## The S-wave Raynal–Revai coefficient under a kinematic rotation

### Jacobi vectors and the kinematic rotation

Three nonrelativistic particles have masses $m_1,m_2,m_3$, total mass $M$ and positions $\mathbf r_1,\mathbf r_2,\mathbf r_3$. Their internal states are held fixed, so the wave function is a scalar function of the positions. The motion of the centre of mass is separated off, and angular momenta are measured in units of $\hbar$.

For each cyclic permutation $(i,j,k)$ of $(1,2,3)$, Jacobi set $i$ consists of the vectors

$$\mathbf x_i=\sqrt{\frac{\mu_i}{m}}\,(\mathbf r_j-\mathbf r_k),\qquad \mathbf y_i=\sqrt{\frac{\bar\mu_i}{m}}\left(\mathbf r_i-\frac{m_j\mathbf r_j+m_k\mathbf r_k}{m_j+m_k}\right).\tag{1}$$

Here $\mu_i=m_jm_k/(m_j+m_k)$ is the reduced mass of particles $j$ and $k$, called pair $i$, and $\bar\mu_i=m_i(m_j+m_k)/M$ is the reduced mass of that pair and the third particle. The reference mass $m$ is arbitrary. The square roots give both vectors the mass $m$, so in each set the kinetic energy is $-(\hbar^2/2m)\Delta$, with $\Delta=\nabla_x^2+\nabla_y^2$.

To relate sets 1 and 2, let $\mathbf b=\mathbf r_2-\mathbf r_3$, and let $\mathbf d$ be the position of particle 1 relative to the centre of mass of pair 1. Measured from that centre, particles 2 and 3 lie at $m_3\mathbf b/(m_2+m_3)$ and $-m_2\mathbf b/(m_2+m_3)$. The unscaled vectors of set 2 are therefore

$$\mathbf r_3-\mathbf r_1=-\frac{m_2\,\mathbf b}{m_2+m_3}-\mathbf d,$$

$$\mathbf r_2-\frac{m_3\mathbf r_3+m_1\mathbf r_1}{m_1+m_3}=\frac{m_3M\,\mathbf b}{(m_1+m_3)(m_2+m_3)}-\frac{m_1\,\mathbf d}{m_1+m_3}.$$

Restoring the scale factors of (1) gives

$$\mathbf x_2=-(\mathbf x_1\cos\phi_{12}+\mathbf y_1\sin\phi_{12}),\qquad \mathbf y_2=-(-\mathbf x_1\sin\phi_{12}+\mathbf y_1\cos\phi_{12}),\tag{2}$$

where, for any two sets $i$ and $j$,

$$\cos\phi_{ij}=\sqrt{\frac{m_im_j}{(m_i+m_k)(m_j+m_k)}},\qquad \sin\phi_{ij}=\sqrt{\frac{m_kM}{(m_i+m_k)(m_j+m_k)}}.\tag{3}$$

The two squares add to one because $m_im_j+m_kM=(m_i+m_k)(m_j+m_k)$. Equation (3) thus defines an angle $\phi_{ij}=\phi_{ji}$ strictly between $0$ and $\pi/2$.

We define the **kinematic rotation** by $\phi$ as the map

$$\mathbf x'=\mathbf x\cos\phi+\mathbf y\sin\phi,\qquad \mathbf y'=-\mathbf x\sin\phi+\mathbf y\cos\phi.\tag{4}$$

By (2), a step forward in the cyclic order of the sets is a kinematic rotation by $\phi_{ij}$ followed by inversion of both vectors. A step backward has the angle $-\phi_{ij}$. Three forward steps restore the original set and contain three inversions, so the three rotations together equal an inversion, which is a rotation by $\pi$. Since each angle is less than $\pi/2$,

$$\phi_{12}+\phi_{23}+\phi_{31}=\pi.\tag{5}$$

For equal masses each angle is $\pi/3$.

### Conservation of $K$ and $L$

The pair $(\mathbf x,\mathbf y)$ is a point in six dimensions. Its hyperradius $\rho$ and hyperangle $\alpha$ are defined by

$$x=\rho\sin\alpha,\qquad y=\rho\cos\alpha,\qquad 0\le\alpha\le\pi/2,$$

so that the particles of the pair coincide at $\alpha=0$. The five angles $(\alpha,\hat{\mathbf x},\hat{\mathbf y})$ are denoted by $\Omega$. The volume element is $\rho^5\,d\rho\,d\Omega$, and scalar products of angular functions are taken with

$$d\Omega=\sin^2\alpha\,\cos^2\alpha\;d\alpha\,d\hat{\mathbf x}\,d\hat{\mathbf y}.$$

The squared grand angular momentum $\Lambda^2$ is the angular part of the Laplacian:

$$\Delta=\partial_\rho^2+\frac5\rho\,\partial_\rho-\frac{\Lambda^2}{\rho^2}.\tag{6}$$

A hyperspherical harmonic of order $K$ is a function $Y(\Omega)$ for which $\rho^KY$ is a homogeneous polynomial of degree $K$ annihilated by $\Delta$. Inserting $\rho^KY$ in (6) gives $\Lambda^2Y=K(K+4)Y$.

Let the kinematic rotation act on functions by $[T(\phi)f](\mathbf x,\mathbf y)=f(\mathbf x',\mathbf y')$. These operators form a one-parameter group, and differentiation of (4) at $\phi=0$ gives its generator:

$$T(\phi)=e^{i\phi J},\qquad J=-i\,(\mathbf y\cdot\nabla_x-\mathbf x\cdot\nabla_y).$$

Equation (4) implies $x'^2+y'^2=x^2+y^2$, so it is an orthogonal transformation in six dimensions. Such a transformation preserves $d\Omega$, preserves the degree of a homogeneous polynomial and commutes with $\Delta$. Hence $T(\phi)$ is unitary and maps the harmonics of order $K$ onto themselves.

A rotation of ordinary space applies one and the same $3\times3$ matrix to $\mathbf x$ and to $\mathbf y$. It commutes with (4), which forms linear combinations of the two vectors with scalar coefficients. Its generator is the total orbital angular momentum $\mathbf L=\mathbf l_x+\mathbf l_y$, with $\mathbf l_x=-i\,\mathbf x\times\nabla_x$ and $\mathbf l_y=-i\,\mathbf y\times\nabla_y$. We have therefore shown that

$$[T(\phi),\Lambda^2]=0,\qquad [T(\phi),\mathbf L]=0.\tag{7}$$

In algebraic terms, $\mathbf L$ and $J$ span commuting subalgebras $\mathfrak{so}(3)$ and $\mathfrak{so}(2)$ of the rotation algebra $\mathfrak{so}(6)$, whose quadratic Casimir operator is $\Lambda^2$.

The separate angular momenta $l_x$ and $l_y$ are not conserved, as the rotation of one quadratic polynomial shows:

$$y'^2-x'^2=(y^2-x^2)\cos2\phi-2\,\mathbf x\cdot\mathbf y\,\sin2\phi.\tag{8}$$

Both $y^2-x^2$ and $\mathbf x\cdot\mathbf y$ are harmonic and have $K=2$ and $L=0$. The first has $l_x=l_y=0$, whereas the second has $l_x=l_y=1$.

Choose orthonormal harmonics $Y^{KLM_L}_{l_xl_y}$ that are simultaneous eigenfunctions of $\Lambda^2$, $\mathbf l_x^2$, $\mathbf l_y^2$, $\mathbf L^2$ and $L_z$. These labels fix a harmonic up to a phase, because its dependence on $\alpha$ obeys a second-order equation whose solutions behave as $\alpha^{l_x}$ and $\alpha^{-l_x-1}$ near zero, and the second is not finite. By (7), the rotated harmonic has the expansion

$$T(\phi)\,Y^{KLM_L}_{l_xl_y}=\sum_{l_x',l_y'}\langle l_x'l_y'|l_xl_y\rangle^{\phi}_{KL}\;Y^{KLM_L}_{l_x'l_y'}.\tag{9}$$

The numbers in this expansion are the **Raynal–Revai coefficients**. They form a unitary matrix, and they do not depend on $M_L$ because $T(\phi)$ commutes with the ladder operators $L_\pm$. The S-wave coefficient is the diagonal element

$$R_K(\phi)=\langle00|00\rangle^{\phi}_{K0},$$

which is independent of the phases chosen for the harmonics.

### The S-wave harmonics

A function with $l_x=l_y=0$ depends on the lengths $x$ and $y$ and not on the directions. On such a function $\nabla_x^2f=x^{-1}\partial_x^2(xf)$, and likewise for $y$, so

$$\Delta f=\frac1{xy}\,(\partial_x^2+\partial_y^2)(xyf).$$

The operator in parentheses is the Laplacian of a plane with polar coordinates $\rho$ and $\alpha$. Since $xy=\tfrac12\rho^2\sin2\alpha$, any two functions $F(\rho)$ and $u(\alpha)$ satisfy

$$\Delta\,\frac{F(\rho)\,u(\alpha)}{\rho^2\sin2\alpha}=\frac1{\rho^2\sin2\alpha}\left(\partial_\rho^2+\frac1\rho\,\partial_\rho+\frac1{\rho^2}\,\partial_\alpha^2\right)F(\rho)\,u(\alpha).\tag{10}$$

A harmonic of order $K$ corresponds to $F=\rho^{K+2}$, and the right side then vanishes if $u''=-(K+2)^2u$. Finiteness of $u/\sin2\alpha$ at $\alpha=0$ selects $u=\sin[(K+2)\alpha]$. Finiteness at $\alpha=\pi/2$ requires $\sin[(K+2)\pi/2]=0$, so $K=2n$ with $n=0,1,2,\dots$ There is thus one S-wave harmonic for each even $K$ and none for odd $K$.

The squared norm of $u/\sin2\alpha$ is

$$(4\pi)^2\int_0^{\pi/2}\tfrac14\sin^2[(K+2)\alpha]\,d\alpha=\pi^3,$$

and the normalised harmonic is

$$Y_K(\alpha)=\pi^{-3/2}\,\frac{\sin[(K+2)\alpha]}{\sin2\alpha}=\pi^{-3/2}\,U_n(\cos2\alpha).\tag{11}$$

Here $U_n(\cos\theta)=\sin[(n+1)\theta]/\sin\theta$ is the Chebyshev polynomial of the second kind, with $U_n(1)=n+1$. Because $\cos2\alpha=(y^2-x^2)/\rho^2$, the product $\rho^{2n}Y_K$ is a polynomial, as the definition of a harmonic demands.

### The coefficient

Let $P$ denote the average over the directions $\hat{\mathbf x}$ and $\hat{\mathbf y}$, which is the orthogonal projector onto $l_x=l_y=0$. It can be written as an average over independent rotations of $\mathbf x$ and $\mathbf y$. Each of these is an orthogonal transformation in six dimensions, so $P$ preserves the order $K$. Applied to (9), it removes every term but the S-wave term:

$$P\,T(\phi)\,Y_K=R_K(\phi)\,Y_K.\tag{12}$$

This is an identity between functions, so $R_K$ can be read off at any point where $Y_K$ is not zero. To evaluate the left side we need the hyperangle $\alpha'$ of the rotated vectors. Dividing (8) by $\rho^2$ gives

$$\cos2\alpha'=\cos2\phi\,\cos2\alpha-t\,\sin2\phi\,\sin2\alpha,\qquad t=\hat{\mathbf x}\cdot\hat{\mathbf y}.\tag{13}$$

At $\alpha=0$ this reduces to $\cos2\alpha'=\cos2\phi$ for all directions, and the average has no effect. Equation (12) there reads $U_n(\cos2\phi)=R_K(\phi)\,U_n(1)$. With $n+1=(K+2)/2$, the result is

$$\boxed{\,R_K(\phi)=\frac{U_n(\cos2\phi)}{n+1}=\frac{2\sin[(K+2)\phi]}{(K+2)\sin2\phi}\,},\qquad K=2n.\tag{14}$$

The polynomial form holds for every $\phi$ and supplies the limit of the quotient where $\sin2\phi=0$. The lowest cases are $R_0=1$ and $R_2=\cos2\phi$, and the latter agrees with the first term of (8).

The coefficient is even in $\phi$, and $Y_K$ is unchanged by inversion of both vectors. Neither the direction of the step nor the overall sign in (2) therefore affects the overlap of the S-wave harmonics of two different Jacobi sets:

$$\langle Y_K(\alpha_i)|Y_K(\alpha_j)\rangle=R_K(\phi_{ij}).\tag{15}$$

Its square is the probability that the S-wave harmonic of set $j$ is found with $l_x=l_y=0$ in set $i$.

Summing a finite geometric series puts (14) in the form

$$R_K(\phi)=\frac1{n+1}\sum_{p=0}^{n}e^{i(K-4p)\phi}.$$

On the other hand, $R_K=\langle Y_K|e^{i\phi J}|Y_K\rangle$ is the sum of the phases $e^{iq\phi}$ over the eigenvalues $q$ of $J$, each weighted by its probability in $Y_K$. Comparison of Fourier coefficients shows that $Y_K$ contains the eigenvalues $K,K-4,\dots,-K$ with equal probabilities $1/(n+1)$. The same sum shows that $|R_K|\le1$.

### The rotation of an arbitrary S-wave function

For a function $u(\alpha)/\sin2\alpha$ that need not be a harmonic, the projection can be carried out directly. Take $0<\phi<\pi/2$. By (13), the rotated function depends on the directions through $t$, so $P$ reduces to $\tfrac12\int_{-1}^1dt$. At fixed $\alpha$, differentiation of (13) gives

$$dt=\frac{2\sin2\alpha'}{\sin2\phi\,\sin2\alpha}\,d\alpha'.$$

At $t=-1$ we have $\cos2\alpha'=\cos2(\alpha-\phi)$, and at $t=1$ we have $\cos2\alpha'=\cos2(\alpha+\phi)$. Since $\alpha'$ lies between $0$ and $\pi/2$, the limits are

$$\alpha_-=|\alpha-\phi|,\qquad \alpha_+=\min(\alpha+\phi,\;\pi-\alpha-\phi).$$

The factor $\sin2\alpha'$ in $dt$ cancels the denominator of the rotated function, leaving

$$P\,T(\phi)\,\frac{u(\alpha)}{\sin2\alpha}=\frac1{\sin2\phi\,\sin2\alpha}\int_{\alpha_-}^{\alpha_+}u(\alpha')\,d\alpha'.\tag{16}$$

A rotation by $-\phi$ has the same projection, because the change of sign is absorbed by $t\to-t$.

For $u=\sin N\alpha$ with even $N=K+2$, the value of $\cos N\alpha_+$ is the same for both forms of the upper limit. The integral is then

$$\frac{\cos N(\alpha-\phi)-\cos N(\alpha+\phi)}{N}=\frac{2\sin N\phi\,\sin N\alpha}{N},$$

which confirms (12) and (14) at every $\alpha$.

### Three identical bosons

For equal masses $\phi=\pi/3$, and (14) becomes

$$R_K(\pi/3)=\frac{4\sin[(K+2)\pi/3]}{\sqrt3\,(K+2)}.$$

For $K=0,2,4,6,8$ the values are $1,\,-\tfrac12,\,0,\,\tfrac14,\,-\tfrac15$.

Exchanging two particles of equal mass leaves the hyperangle of their own set unchanged and interchanges the other two hyperangles. The sum $S_K=Y_K(\alpha_1)+Y_K(\alpha_2)+Y_K(\alpha_3)$ is therefore symmetric under all permutations. Its squared norm contains three diagonal terms and six overlaps of the form (15):

$$\langle S_K|S_K\rangle=3\,[1+2R_K(\pi/3)].\tag{17}$$

Because $R_2(\pi/3)=-\tfrac12$, the function $S_2$ vanishes identically. For $K\ge4$ the bound $|R_K(\pi/3)|\le2/(K+2)\le\tfrac13$ makes the norm positive, so these symmetric sums survive.

### Continuation to zero-range interactions at unitarity

We now add a dynamical premise. The particles move freely except where two of them coincide, and an interacting pair $i$ with separation $r$ obeys the Bethe–Peierls condition

$$\Psi=A(\mathbf y_i)\left(\frac1r-\frac1{a_i}\right)+O(r)\qquad(r\to0,\ \mathbf y_i\text{ fixed}),$$

where $a_i$ is its scattering length and $A$ is an unspecified amplitude. Each interacting pair is taken at unitarity, $1/a_i=0$, so the expansion must have no constant term.

For general masses, we seek solutions with $L=0$ that are sums of one S-wave component per interacting pair:

$$\Psi=\frac{F(\rho)}{\rho^2}\sum_iC_i\,\frac{u_s(\alpha_i)}{\sin2\alpha_i},\qquad u_s(\alpha)=\sin[s(\pi/2-\alpha)].\tag{18}$$

A noninteracting pair has $C_i=0$ and imposes no condition. The function $u_s$ solves $u''=-s^2u$, so $s$ takes the place of $K+2$. It is chosen to vanish at $\alpha=\pi/2$, where the third particle sits at the centre of mass of the pair and $\Psi$ must be finite. At $\alpha=0$ it allows the $1/r$ singularity. By (10), every component obeys the free Schrödinger equation with energy $E$ if

$$-\frac{\hbar^2}{2m}\left(F''+\frac{F'}{\rho}-\frac{s^2}{\rho^2}\,F\right)=EF.\tag{19}$$

To impose the boundary condition, we split a component into a part that is singular and a part that is regular at $\alpha=0$:

$$\frac{u_s(\alpha)}{\sin2\alpha}=\sin\frac{\pi s}2\;\frac{\cos s\alpha}{\sin2\alpha}-\cos\frac{\pi s}2\;\frac{\sin s\alpha}{\sin2\alpha}.\tag{20}$$

A component belonging to another set is projected with (16). For $\alpha$ smaller than both $\phi$ and $\pi/2-\phi$, the limits are $\phi-\alpha$ and $\phi+\alpha$, and integration gives

$$P\,T(\phi)\,\frac{u_s(\alpha)}{\sin2\alpha}=\frac{2\sin[s(\pi/2-\phi)]}{s\,\sin2\phi}\;\frac{\sin s\alpha}{\sin2\alpha}.\tag{21}$$

The projection is thus a multiple of the regular function in (20). For $s\ne0$ and $\cos(\pi s/2)\ne0$, define the continued coefficient as the amplitude of this regular function after the rotation divided by its amplitude before:

$$\mathcal R(s,\phi)=-\frac{2\sin[s(\pi/2-\phi)]}{s\cos(\pi s/2)\,\sin2\phi}=\frac{2\,[\sin s\phi-\tan(\pi s/2)\cos s\phi]}{s\,\sin2\phi}.\tag{22}$$

At $s=K+2$ with even $K$ the tangent vanishes, and $\mathcal R(K+2,\phi)=R_K(\phi)$. Between these points the tangent term is required by finiteness at $\alpha=\pi/2$. Substituting $s$ for $K+2$ in (14) without it would describe the function $\sin s\alpha/\sin2\alpha$, which then diverges at $y=0$ and lacks the singularity at $x=0$.

Now let $x_i\to0$ at fixed $\mathbf y_i$. Then $\rho=y_i+O(x_i^2)$ and $\alpha_i=x_i/y_i+O(x_i^3)$, so the singular part of (20) contributes a $1/r$ term and no constant. The components with $j\ne i$ are continuous at $x_i=0$ and tend to a value independent of direction, so they may be replaced by their projections (21). Since $\sin s\alpha/\sin2\alpha\to s/2$, the constant term of the sum in (18) is

$$-\frac s2\cos\frac{\pi s}2\,\Big[C_i+\sum_{j\ne i}\mathcal R(s,\phi_{ij})\,C_j\Big].$$

Unitarity therefore requires, for each interacting pair $i$,

$$C_i+\sum_{j\ne i}\mathcal R(s,\phi_{ij})\,C_j=0.\tag{23}$$

These equations do not contain $\rho$, which justifies the product form of (18) with a constant $s$.

For three identical bosons the three amplitudes are equal, and (23) becomes $1+2\mathcal R(s,\pi/3)=0$, the continuation of the factor in (17). Inserting $\sin(2\pi/3)=\sqrt3/2$ and $\pi/2-\pi/3=\pi/6$ gives

$$\boxed{\,s\cos\frac{\pi s}2=\frac8{\sqrt3}\,\sin\frac{\pi s}6\,}.\tag{24}$$

The root $s=4$ expresses $R_2(\pi/3)=-\tfrac12$. It yields no state, because the sum in (18) is then proportional to the vanishing function $S_2$.

As a second case, let particles 2 and 3 be identical bosons that do not interact with each other, while each is at unitarity with particle 1. Then $C_1=0$, exchange symmetry requires $C_2=C_3$, and (23) reduces to

$$1+\mathcal R(s,\phi_{23})=0.\tag{25}$$

### The imaginary root and discrete scaling

Put $s=i\sigma$ with $\sigma>0$. The coefficient (22) is then real and negative, $\mathcal R(i\sigma,\phi)=-w(\sigma,\phi)$, with

$$w(\sigma,\phi)=\frac{2\sinh[\sigma(\pi/2-\phi)]}{\sigma\cosh(\pi\sigma/2)\,\sin2\phi}=\frac2{\sin2\phi}\int_0^{\pi/2-\phi}\frac{\cosh\sigma\beta}{\cosh(\pi\sigma/2)}\,d\beta.\tag{26}$$

The logarithmic derivative of the integrand with respect to $\sigma$ is $\beta\tanh\sigma\beta-(\pi/2)\tanh(\pi\sigma/2)$, which is negative because $\beta<\pi/2$. Hence $w$ decreases strictly with $\sigma$. It starts from

$$w(0,\phi)=\frac{\pi-2\phi}{\sin(\pi-2\phi)}>1,$$

and it tends to zero because $w<2/(\sigma\sin2\phi)$.

Equation (24) reads $w(\sigma,\pi/3)=\tfrac12$, and (25) reads $w(\sigma,\phi_{23})=1$. Each therefore has one and only one positive root, the second for any mass ratio. For three identical bosons, numerical solution gives $s=\pm i\sigma_0$ with $\sigma_0$ = 1.00624.

The imaginary root fixes the ratios of the bound-state energies. Set $E=-\hbar^2\kappa^2/2m$ and $z=\kappa\rho$, so that (19) becomes

$$z^2F_{zz}+zF_z+(\sigma^2-z^2)F=0.$$

The solution that decays at large $z$ is the modified Bessel function of the second kind of order $i\sigma$. For $z\to0$ it is proportional to $\sin(\sigma\ln z+\delta)$, with a phase $\delta$ determined by $\sigma$. Both local solutions $z^{\pm i\sigma}$ are bounded, so finiteness at the origin does not select values of $\kappa$.

We take as a further premise that all states share the behaviour $F\propto\sin[\sigma\ln(\rho/\rho_0)]$ for $\rho\to0$, with one fixed length $\rho_0$. Matching the two forms requires $\sigma\ln(\kappa\rho_0)+\delta$ to be an integer multiple of $\pi$. Numbering the levels by $v$ in order of decreasing binding, we obtain the geometric Efimov spectrum

$$\frac{\kappa_v}{\kappa_{v+1}}=\lambda=e^{\pi/\sigma},\qquad \frac{E_v}{E_{v+1}}=\lambda^2.\tag{27}$$

Since $F$ depends on $\kappa\rho$, each state is a copy of the preceding one enlarged by the factor $\lambda$, whatever the value of $\rho_0$.

Equation (14) rests on the kinematics and holds for any three positive masses. Equations (23) to (25) rest in addition on zero-range interactions at unitarity and on the $L=0$ form (18), and (27) also uses the boundary condition at $\rho=0$.

### Numerical illustration: K–Rb–Rb

Let particle 1 be a $^{41}\mathrm K$ atom and particles 2 and 3 be $^{87}\mathrm{Rb}$ atoms, with the given masses $m_{\rm K}$ = 40.9618 amu and $m_{\rm Rb}$ = 86.9092 amu. The rubidium atoms are taken as identical bosons in the same internal state. Set 1 is built on the Rb–Rb pair, and sets 2 and 3 on the two K–Rb pairs. Equations (3) and (5) give

$$\cos\phi_{23}=\frac{m_{\rm Rb}}{m_{\rm K}+m_{\rm Rb}},\qquad \phi_{12}=\phi_{31}=\frac{\pi-\phi_{23}}2,$$

so that $\phi_{23}$ = 47.18° and $\phi_{12}$ = 66.41°. The coefficients (14) at these angles are listed below.

| $K$ | $R_K(\phi_{23})$, between the two K–Rb sets | $R_K(\phi_{12})$, between a K–Rb set and the Rb–Rb set |
|---|---|---|
| 0 | 1 | 1 |
| 2 | -0.0761 | -0.6797 |
| 4 | -0.3256 | 0.2826 |
| 6 | 0.0752 | 0.0517 |
| 8 | 0.1862 | -0.2258 |

At $K=2$, the S-wave harmonic built on one K–Rb pair is found in the S wave of the other with probability 0.00579. By (8), the remaining probability, 0.9942, lies in the channel $l_x=l_y=1$.

How does the overlap of two S-wave harmonics depend on the angle between their Jacobi sets? The figure shows the coefficient (14) for $K=2,4,6,8$, with the two K–Rb–Rb angles and the equal-mass angle $\pi/3$ marked: each curve starts from 1, passes through $K/2$ zeros and reaches $(-1)^{K/2}$ at $\phi=\pi/2$. The angle $\phi_{23}$ = 47.18° lies close to the common zero of $R_2$ and $R_6$ at $\pi/4$, which explains why these two overlaps between the K–Rb sets are so small.

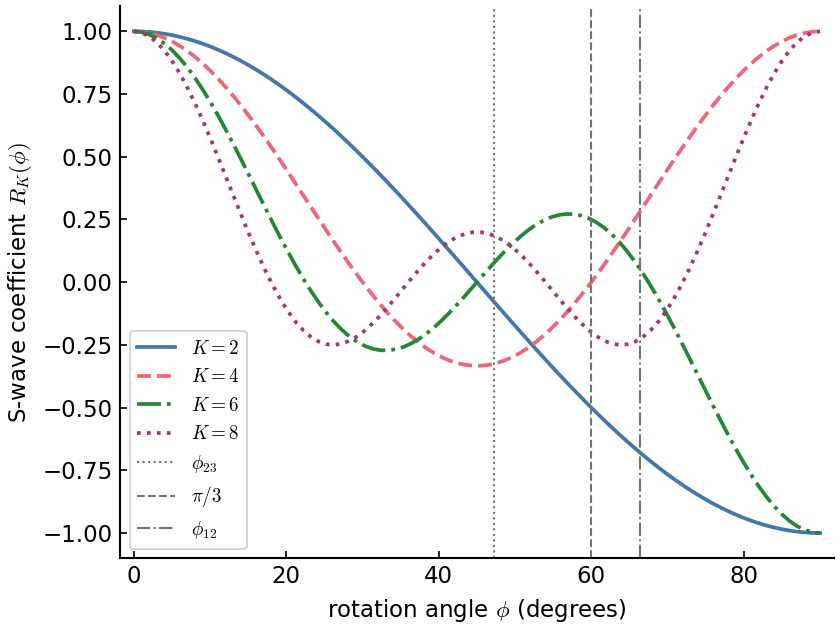

For the dynamics we assume a model in which both K–Rb pairs have zero-range interactions at unitarity and the Rb–Rb pair does not interact. Equation (25) then applies and takes the form

$$\sigma\cosh\frac{\pi\sigma}2=\frac{2\sinh[\sigma(\pi/2-\phi_{23})]}{\sin2\phi_{23}}.$$

The function $w(\sigma,\phi_{23})$ starts from 1.499 at $\sigma=0$ and falls through 1 at $\sigma$ = 0.6444. By (27), successive three-body states of this model differ in size by the factor $\lambda$ = 131 and in binding energy by the factor $\lambda^2$ = 1.72 × 10⁴. Both factors exceed those of three identical bosons at unitarity, which are 22.7 and 515.